The authors place one attractive site of energy $-|U|$ in an infinite simple cubic lattice with nearest-neighbour hopping $-t$, and search for a bound level at depth $\varepsilon$ below the band by iterating a trial depth. They conclude that the weaker site binds nothing because its red staircase descends towards the origin. The conclusion is correct, but the drawing doesn't establish it.

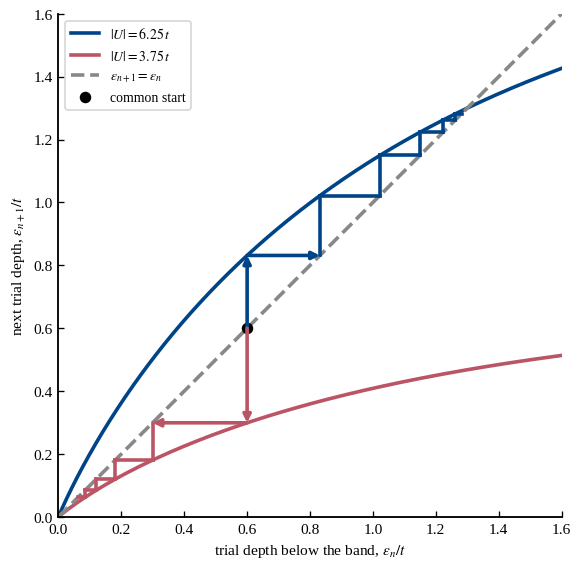

The blue staircase does settle its case: it closes on a crossing with the dashed diagonal well away from the origin, and the depth of the level can be read there. The origin itself is no such evidence. The map is

$$\varepsilon_{n+1}=\varepsilon_n\,[\,|U|\,g(\varepsilon_n)]^2,$$

where $g(\varepsilon)$ is the band average of $1/(\varepsilon+\text{energy above the band bottom})$. Its prefactor sends every curve through zero, whereas a level requires $|U|g=1$ at $\varepsilon>0$.

Follow the red steps and divide each new depth by the previous one. The first step gives about one half; the next few give steadily larger ratios. Does the ratio reach 1 before the depth reaches zero? The staircase stops too early to say. At $|U|=4.0\,t$, for instance, the near-threshold expansion puts a genuine crossing at $\varepsilon\approx0.001\,t$, invisible on these axes.

What is needed is the slope at the origin, $[\,|U|g(0)]^2$. With the lattice integral $g(0)=0.2527/t$, the red curve has

$$(3.75\times0.2527)^2\approx0.90.$$

Since $g$ decreases with $\varepsilon$, this is the upper limit of the ratio, so no crossing can hide in the corner.

The authors should add this number and its physical reason. Near the band bottom the energy rises as $k^2$, but in three dimensions the phase space $k^2\,dk$ shrinks equally fast, which keeps $g(0)$ finite. Too few low-energy states are available for a weak site to build a bound state. On a square lattice $g(0)$ would diverge, and any attraction, however weak, would produce a crossing.